EXPANSION RATIO AT WHICH MOIST LOAD-LOCK GAS SATURATES

1. Result

A load-lock holds gas with some water vapour at temperature T0, pressure P0 and relative humidity h, where 0 < h ≤ 1. Pumping expands the gas adiabatically and cools it. The vapour becomes saturated at the temperature T and pressure P given by

T0/T = y = −W₋₁(−b e^(−b) h^k)/b,

P/P0 = y^(−1/k), or as an expansion ratio, P0/P = y^(1/k).

The symbols are

g = cp/cv, the ratio of the molar heat capacities of the moist gas,
k = (g − 1)/g,
a = L/(R T0), with L the molar latent heat of evaporation and R the gas constant,
b = k a = k L/(R T0), with b > 1.

W₋₁ is the lower real branch of the Lambert function. For −1/e ≤ x < 0 it is the root w ≤ −1 of w e^w = x. The argument above lies in this range: b e^(−b) has its maximum 1/e at b = 1, and h^k ≤ 1.

Conventions. Let p be the partial pressure of the vapour and ps(T) its saturation pressure over the condensate. The saturation ratio is S = p/ps(T). Its starting value is h, and saturation means S = 1. One condensed phase, with one constant L, defines ps at all temperatures between T0 and T. No vapour condenses before S reaches 1.

2. Companion results

Under the same premises, and with λ = −ln h:

(a) Amount left. When saturation is reached, the chamber holds the fraction n/n0 = y^(−1/(g−1)) of its starting moles.

(b) Dew point. Cooling at the fixed pressure P0 would saturate the vapour at Td = T0/(1 + λ/a). For h < 1 the adiabatic saturation temperature T lies below Td.

(c) Sensitivity. The expansion ratio responds to drying as d ln(P0/P)/dλ = 1/(b y − 1).

(d) Humidity limit. An adiabatic expansion by a chosen ratio r = P0/P > 1 ends exactly at saturation if the starting humidity is

h_r = r exp[−a (r^k − 1)].

With h < h_r the gas stays unsaturated down to that ratio.

Section 6 proves these four statements.

3. Nitrogen after a dry vent

A load-lock has been vented with dry nitrogen and contains gas at 1 percent relative humidity, so h = 0.01. The starting state is T0 = 295 K and P0 = 100 kPa. The model gas has an assumed heat capacity ratio g = 1.4 and its vapour an assumed constant latent heat L = 45 kJ/mol. The numbers below are therefore results of this model.

The parameters follow in order:

k = 0.2857
a = 18.35
b = 5.242
−b e^(−b) h^k = −0.007439
W₋₁ = −6.821
y = 1.301

The gas saturates at T = 226.7 K and P/P0 = 0.398, which is a pressure of 39.8 kPa. The expansion ratio is P0/P = 2.51. At that moment the chamber still holds the fraction 0.518 of its starting moles.

A direct check compares the two pressures that must agree, each divided by ps(T0). The vapour has h P/P0 = 0.003979, and the saturation curve has exp[−a (y − 1)] = 0.003979.

The dew point at the starting pressure is Td = 235.8 K. The adiabatic path saturates at a lower temperature because the partial pressure of the vapour falls during the expansion.

The sensitivity 1/(b y − 1) is 0.172. To first order, reducing h by a small fraction f raises P0/P by the fraction 0.172 f of its value.

The same model, with the same T0, gives for other starting humidities:

h | T0/T | T in K | P/P0 | P0/P
0.001 | 1.447 | 203.9 | 0.274 | 3.64
0.01 | 1.301 | 226.7 | 0.398 | 2.51
0.1 | 1.153 | 255.9 | 0.608 | 1.64
0.5 | 1.046 | 281.9 | 0.853 | 1.17

For an adiabatic expansion to half the starting pressure, r = 2 and the humidity limit is h_r = 0.0360. The starting humidity h = 0.01 is below this limit, so the model gas passes half pressure unsaturated.

The expansion ratio P0/P at saturation is plotted against the starting humidity h, with T0 = 295 K, g = 1.4 and L = 45 kJ/mol held fixed. It falls as h rises, crosses the half-pressure line r = 2 at h_r = 0.0360, and reaches 1 for gas that is saturated from the start. At the humidity of the dry vent, h = 0.01, the curve lies above the half-pressure line.

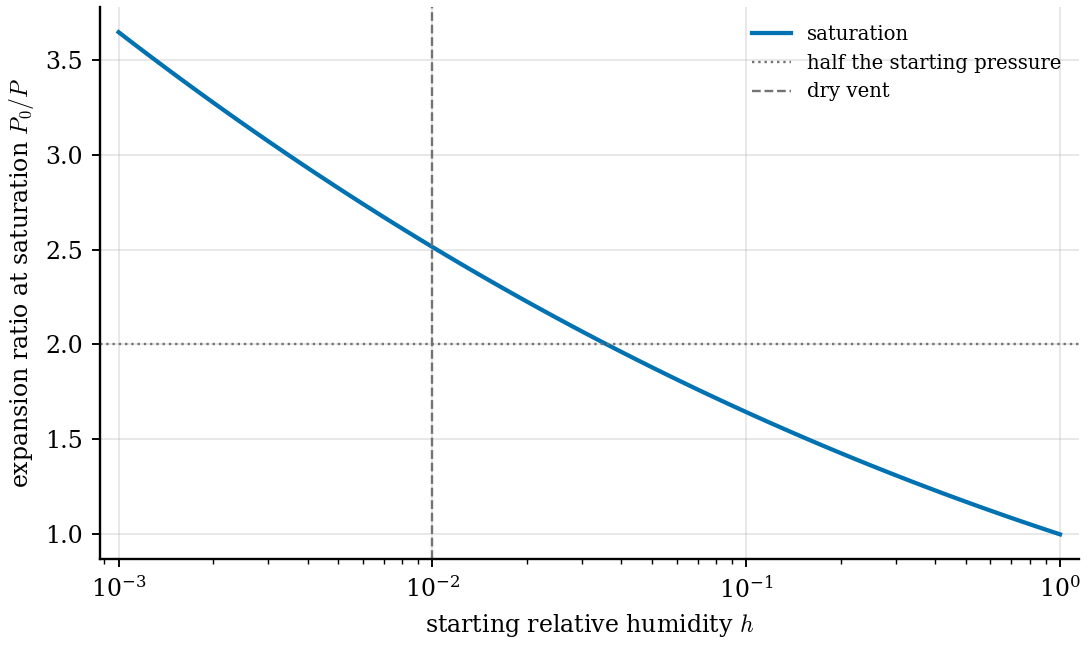

4. First derivation: a gas parcel meets the saturation curve

This route follows a fixed parcel of gas that remains in the chamber. It finds the vapour pressure in the parcel, finds the saturation pressure at the same temperature, and equates the two.

Step 1: the adiabat. The molar entropy of an ideal gas of fixed composition changes by

ds = cp dT/T − R dP/P.

A reversible expansion without heat exchange has ds = 0. Since cp − cv = R, the ratio cp/R equals g/(g − 1) = 1/k. Therefore

d ln P = (1/k) d ln T.

Integration from the starting state, with y = T0/T, gives

P/P0 = (T/T0)^(1/k) = y^(−1/k).

Step 2: the vapour pressure. The parcel neither gains nor loses vapour, so the mole fraction p/P stays constant. The starting partial pressure is h ps(T0). Hence

p = h ps(T0) y^(−1/k).

Step 3: the saturation curve. The Clapeyron equation for evaporation reads

dps/dT = L/(T Δv),

where Δv is the molar volume of the vapour minus that of the condensate. With an ideal vapour and the condensate volume neglected, Δv = R T/ps, so that

d ln ps/dT = L/(R T²).

For constant L, integration from T0 to T gives

ln[ps(T)/ps(T0)] = −(L/R)(1/T − 1/T0) = −a (y − 1).

Step 4: equality. Saturation requires p = ps(T). The factor ps(T0) cancels:

h y^(−1/k) = exp[−a (y − 1)].

Taking logarithms and multiplying by k, with b = k a, gives

k ln h − ln y = −b (y − 1).

This is rearranged to

ln y − b y = k ln h − b.

Exponentiation gives

y e^(−b y) = h^k e^(−b).

Multiplication by −b puts the equation into Lambert form:

(−b y) e^(−b y) = −b e^(−b) h^k.

So w = −b y is a real root of w e^w = x with x = −b e^(−b) h^k.

Step 5: the branch. Define f(y) = b (y − 1) − ln y. The logarithmic form of Step 4 is then f(y) = −k ln h, whose right side is zero or positive. An expansion starts at y = 1 and runs to larger y. There f(1) = 0 and

f′(y) = b − 1/y > 0 for y ≥ 1 and b > 1.

Since f also grows without bound, there is one root with y ≥ 1. For this root −b y ≤ −b < −1, which selects the lower branch:

y = −W₋₁(−b e^(−b) h^k)/b.

The upper branch has w ≥ −1 and thus y ≤ 1/b < 1. It belongs to a gas hotter than T0, which a compression would produce. The root on the lower branch, put into Step 1, gives P/P0 = y^(−1/k). This completes the first proof.

5. Second derivation: chamber balance and condensation affinity

This route treats the chamber as an open vessel of fixed volume V. It needs neither an entropy condition nor an integrated saturation curve. It follows the thermodynamic driving force for condensation from its starting value to zero, and it then solves a differential equation in the humidity.

Step 1: energy balance of the chamber. The vessel contains n moles with molar internal energy u(T), where du = cv dT. The molar enthalpy is u + R T. Pumping changes the amount by dn < 0, and the departing gas carries the molar enthalpy of the chamber gas. With no heat from the walls,

d(n u) = (u + R T) dn.

Expanding the left side gives

n cv dT + u dn = u dn + R T dn.

The terms in u cancel. With R/cv = g − 1,

d ln T = (g − 1) d ln n.

The gas law P V = n R T at fixed V gives d ln n = d ln P − d ln T. Substitution leads to

g d ln T = (g − 1) d ln P, or d ln T = k d ln P.

Step 2: the affinity. Let μv and μc be the chemical potentials of the vapour and the condensate, and let A = μv − μc. Condensation is favoured for A > 0, and the phases are in equilibrium at A = 0.

For each phase the Gibbs–Helmholtz relation at fixed pressure is

∂(μ/T)/∂T = −H/T²,

where H is the molar enthalpy. At fixed temperature the ideal vapour obeys ∂μv/∂(ln p) = R T. With its volume neglected, the condensate has a chemical potential that depends on temperature alone. The difference of the two phases, with L = Hv − Hc, is

d(A/T) = −L dT/T² + R d ln p.

Define σ = A/(R T). At fixed temperature, integration from ps, where A = 0, to p gives σ = ln(p/ps) = ln S. The pump-down therefore starts at σ = ln h and reaches saturation at σ = 0.

Step 3: growth of the affinity. Use y = T0/T as the coordinate along the pump-down. Then

dT/T² = −dy/T0,
d ln T = −dy/y.

The outflow leaves the vapour mole fraction unchanged, so d ln p = d ln P. Step 1 gives d ln P = −dy/(k y). Hence

dσ = a dy − dy/(k y) = (1/k)(b − 1/y) dy.

The first term is the gain from cooling, and the second is the loss from falling vapour pressure. For b > 1 and y ≥ 1 the sum is positive.

Step 4: an equation in the humidity. Let Y(λ) be the value of y at saturation for λ = −ln h. The rise of σ from −λ to zero requires

λ = (1/k) ∫ (b − 1/y) dy, taken from y = 1 to y = Y.

The integrand is positive and tends to b, so the integral rises steadily from zero without bound. Each λ ≥ 0 thus has one Y ≥ 1. Differentiation with respect to λ gives

dY/dλ = k Y/(b Y − 1), with Y(0) = 1.

Step 5: identification of the solution. Introduce

w = −b Y,
x = −b e^(−b) e^(−kλ).

Because b Y − 1 = −(1 + w), the equation for Y becomes

dw/dλ = −k w/(1 + w).

The definition of x gives dx/dλ = −k x. Division yields

dw/dx = w/[x (1 + w)].

At λ = 0 the starting point is x = −b e^(−b), w = −b. As λ grows, x rises towards zero and Y grows, so w stays below −1.

The function W₋₁ satisfies the same equation. Differentiating W e^W = x gives W′ (1 + W) e^W = 1, and e^W = x/W then gives W′ = W/[x (1 + W)]. It also has the same starting value: since −b < −1, W₋₁(−b e^(−b)) = −b. The right side of the differential equation is continuously differentiable for x < 0 and w < −1, so one solution passes through that point. Therefore w = W₋₁(x). With e^(−kλ) = h^k,

Y = −W₋₁(−b e^(−b) h^k)/b.

Integration of d ln T = k d ln P from the starting state gives P/P0 = Y^(−1/k). This completes the second proof.

6. Proof of the companion results

(a) The chamber balance gives d ln T = (g − 1) d ln n. Integration yields T/T0 = (n/n0)^(g−1), and solving for the amount gives n/n0 = y^(−1/(g−1)).

(b) At fixed pressure the vapour keeps p = h ps(T0). The saturation curve then requires ln h = −a (yd − 1) with yd = T0/Td, so yd = 1 + λ/a. On the adiabat, b (y − 1) = kλ + ln y. Division by b gives

y = 1 + λ/a + (ln y)/b = yd + (ln y)/b.

For h < 1, y > 1 and the last term is positive. Hence y > yd and T < Td.

(c) The expansion ratio obeys ln(P0/P) = (1/k) ln Y. Its derivative with respect to λ is (dY/dλ)/(k Y), which equals 1/(b Y − 1). It is positive, so drier gas needs a larger expansion.

(d) At the ratio r the temperature coordinate is y = r^k. The vapour pressure and saturation curve of the first derivation give

S = (h/r) exp[a (r^k − 1)] = h/h_r.

Setting S = 1 gives h = h_r. For b > 1, S rises throughout the expansion, as the positive dσ shows. If h < h_r, then S is below 1 at the ratio r and at every smaller ratio on the way.

7. What each route assumes

Both routes use these premises:

• The gas mixture is ideal, with constant cp and cv.
• The latent heat L is constant. Since dL/dT along the two phases is the difference of their heat capacities when the vapour is ideal and the condensate volume is neglected, this amounts to equal molar heat capacities of vapour and condensate.
• The walls supply neither heat nor water to the gas, and they take up neither.
• No vapour condenses before S = 1.
• The starting state satisfies 0 < h ≤ 1 and b > 1.

The first route further assumes that the parcel expands reversibly and exchanges neither heat nor vapour with neighbouring gas. It does not require the whole chamber to be uniform. Its T and P are those of the parcel, and its starting values must be those of the same parcel.

The second route further assumes that temperature, pressure and composition are uniform in the chamber. Vapour and carrier gas leave in their chamber proportions, and the kinetic energy of the gas inside is neglected. The total enthalpy carried out per mole equals the molar enthalpy of the chamber gas. No condition is placed on the entropy produced downstream of the outlet, since no downstream quantity enters the balance.

Neither derivation contains time. Under the stated adiabatic premises, the pumping speed therefore changes when saturation occurs but leaves the saturation temperature and pressure unchanged.